SCHEIL–GULLIVER SEGREGATION AND THE NON-EQUILIBRIUM EUTECTIC FRACTION

A closed portion of a model binary wiring metal is fully melted and then freezes. Its mean solute content is C₀ = 4.5 wt%. Two parameters of the model are assumed: a partition coefficient k = 0.17 and a eutectic composition CE = 33 wt%. The goal is the composition of each layer of solid, and the mass fraction that freezes as eutectic.

Cover the lines after each "Predict" until you have an answer of your own.

CONVENTIONS AND PREMISES

fS is the mass of primary solid divided by the total mass, and fL = 1 − fS is the liquid fraction. Compositions are solute mass fractions, quoted in wt%. CL is the composition of the liquid. CS(fS) is the composition of the layer that forms when the solid fraction is fS.

(a) No mass enters or leaves, and no solid remelts.
(b) The liquid is uniform at every moment.
(c) Solute does not move in the solid.
(d) At the interface CS = k CL, with k constant and 0 < k < 1.
(e) C₀ lies between 0 and CE. When CL reaches CE, all remaining liquid freezes as a eutectic mixture of mean composition CE.

ROUTE 1: FOLLOW ONE THIN LAYER

Predict: a layer of mass dfS freezes. Does the remaining liquid become richer or poorer in solute?

Before freezing, that mass held solute CL dfS. As solid it keeps k CL dfS. The difference, (1 − k) CL dfS, is positive and goes into the remaining liquid, which becomes richer.

Predict: write the change of the liquid's total solute, fL CL, during this step.

The liquid loses what the new layer keeps. Since dfS = −dfL,

d(fL CL) = −k CL dfS = k CL dfL.

Expanding the left side gives

fL dCL + CL dfL = k CL dfL,

and separating the variables gives

dCL/CL = −(1 − k) dfL/fL.

Predict: which starting values fix the integration constant?

At the start fL = 1 and CL = C₀. Integration from there gives

ln(CL/C₀) = −(1 − k) ln fL,

so that

CL = C₀ fL^(k−1),
CS = k C₀ (1 − fS)^(k−1).

Predict: can the liquid run out before CL reaches CE?

The exponent k − 1 is negative, so C₀ fL^(k−1) grows without bound as fL → 0. It therefore passes CE while some liquid remains. Call that remaining fraction fE. Setting CL = CE gives

fE = (CE/C₀)^(1/(k−1)) = (C₀/CE)^(1/(1−k)).

By premise (e), fE is the eutectic mass fraction.

ROUTE 2: RESTART THE EXPERIMENT

This route sets up no differential equation. It combines a solute account for the whole sample with a symmetry. It takes as a further premise that the starting composition determines CL as a continuous, positive function of fL.

Predict: add up the solute in all the solid layers and in the liquid. What must the sum be?

It must be C₀. With w as the liquid fraction at which a layer formed,

k ∫ CL(w) dw (from w = fL to 1) + fL CL(fL) = C₀.

Predict: if C₀ is multiplied by a factor λ, what happens to CL at the same fL?

Every term of the account is proportional to composition, because k is constant. The function λCL therefore satisfies the account for the starting composition λC₀. So CL is also multiplied by λ, and we can write

CL = C₀ g(fL), with g(1) = 1,

where g does not depend on C₀.

Now freeze until the liquid fraction is u. The liquid has composition C₀ g(u). The solid already formed exchanges nothing with it, so this liquid behaves as a fresh charge.

Predict: freeze until a fraction v of this fresh charge is left. Express the liquid composition in two ways.

Seen from the fresh charge, it is [C₀ g(u)] g(v). Seen from the original charge, the liquid fraction is uv, so it is C₀ g(uv). Hence

g(uv) = g(u) g(v).

Taking logarithms, with ln u and ln v as variables, turns this into Cauchy's functional equation. Its continuous solutions are linear, so g(u) = u^p with some constant p.

Predict: what can fix p?

The solute account can. Insert CL = C₀ w^p and divide by C₀. For p ≠ −1 the account becomes

k (1 − fL^(p+1))/(p + 1) + fL^(p+1) = 1,

which rearranges to

(1 − fL^(p+1)) [k/(p + 1) − 1] = 0.

For 0 < fL < 1 the first factor is not zero, so p = k − 1. The separate case p = −1 would require −k ln fL + 1 = 1, which fails for fL < 1. Therefore

CL = C₀ fL^(k−1) and CS = k C₀ (1 − fS)^(k−1).

The eutectic begins when g(fE) = CE/C₀, that is, when fE^(k−1) = CE/C₀. Taking the power 1/(k − 1) of both sides gives

fE = (CE/C₀)^(1/(k−1)).

NUMBERS FOR THE MODEL METAL

The first solid has composition k C₀ = 0.765 wt%. The last primary solid has k CE = 5.61 wt%. The eutectic fraction is

fE = 9.07 % of the mass.

Predict: what is the mean composition of the primary solid?

The eutectic holds solute fE CE, and the primary solid holds the rest. Its mean composition is (C₀ − fE CE)/(1 − fE) = 1.66 wt%.

CHANGE ONE PREMISE: THE LEVER RULE

Replace premise (c) by complete diffusion in the solid. All the solid then has one composition CS = k CL at each moment.

Predict: write the solute account for this case.

With uniform solid and uniform liquid,

fS CS + (1 − fS) CS/k = C₀,

which gives

CS = k C₀/[1 − (1 − k) fS].

Here CS describes the whole solid, whereas in the Scheil–Gulliver case it describes the newest layer. The two formulas compare as follows, in wt%:

fS = 0: Scheil–Gulliver 0.765, lever rule 0.765
fS = 0.5: Scheil–Gulliver 1.36, lever rule 1.31
fS = 0.9: Scheil–Gulliver 5.17, lever rule 3.02

For 0 < fS < 1, Bernoulli's inequality gives (1 − fS)^(1−k) < 1 − (1 − k) fS. The Scheil–Gulliver value at the interface is therefore the larger one throughout primary freezing.

Predict: does the lever rule give any eutectic in this model metal?

Its liquid composition CS/k rises toward C₀/k = 26.5 wt% as fS → 1. This is below CE, so freezing ends without eutectic, in a uniform solid of composition C₀. The eutectic found above results from the missing diffusion in the solid.

If instead C₀ > k CE, the lever-rule liquid does reach CE. Setting CS = k CE and solving for 1 − fS gives the eutectic fraction

fE(lever) = (C₀/CE − k)/(1 − k).

WHAT EACH ROUTE ASSUMES

Both routes use premises (a) to (e). These contain no freezing rate and no shape of the front, so neither appears in the result.

Route 1 also assumes that CL is a differentiable function of fL. It needs a constant k only at the integration. If k depends on the liquid composition and stays below 1, the separated equation still holds, and integrating it from C₀ to CE gives

ln(1/fE) = ∫ dC/{C [1 − k(C)]} (from C = C₀ to CE).

Route 2 assumes continuity in place of differentiability, and it assumes that the starting composition determines CL. It needs a constant k from the outset: with k(C) the account is no longer proportional to composition, and the rescaling step is lost.

LAST PREDICTION

Double the solute content to 2C₀ = 9.00 wt% and keep k and CE. Does the Scheil–Gulliver eutectic fraction double?

It more than doubles. The factor is 2^(1/(1−k)) = 2.31, because the exponent exceeds 1. The new fraction is 20.9 %. Now 2C₀ exceeds k CE, so the lever rule also gives eutectic, with a fraction of 12.4 %.

How much eutectic does each rule give as the mean solute content changes? The plot shows the eutectic mass fraction against C₀, with k = 0.17 and CE = 33 wt% held fixed. The lever-rule curve stays at zero up to C₀ = k CE = 5.61 wt%, while the Scheil–Gulliver curve rises from the start and remains the higher one over the whole range shown.

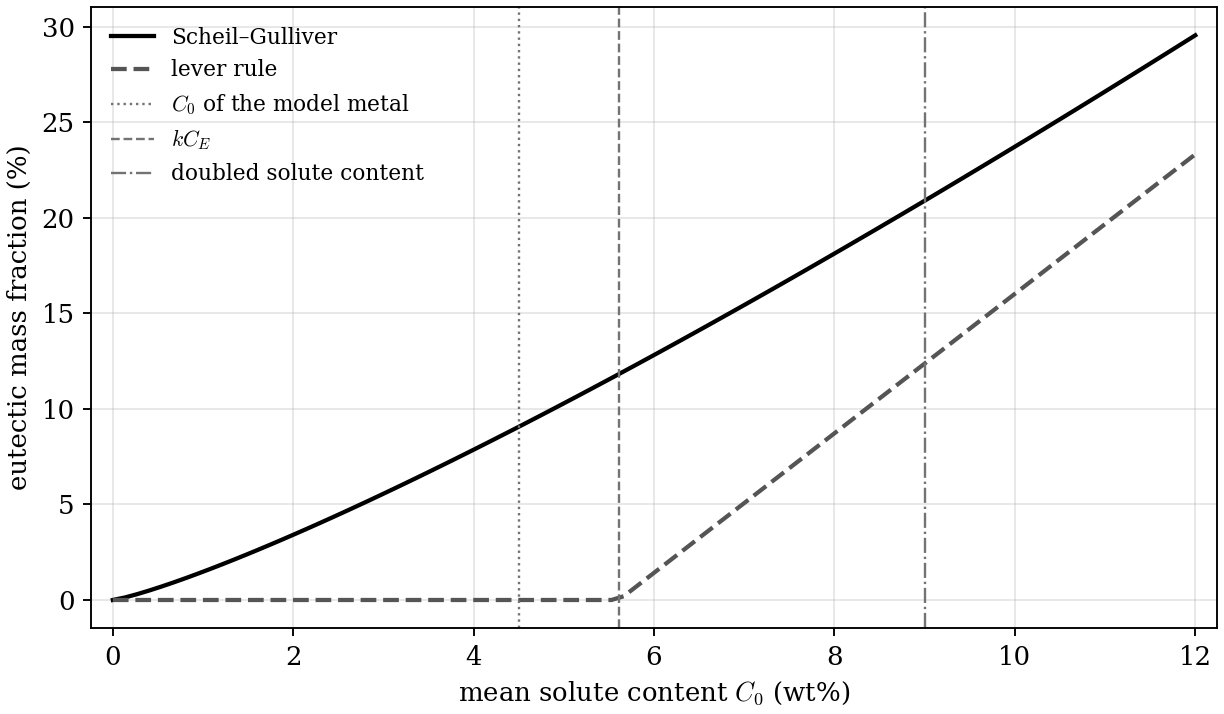

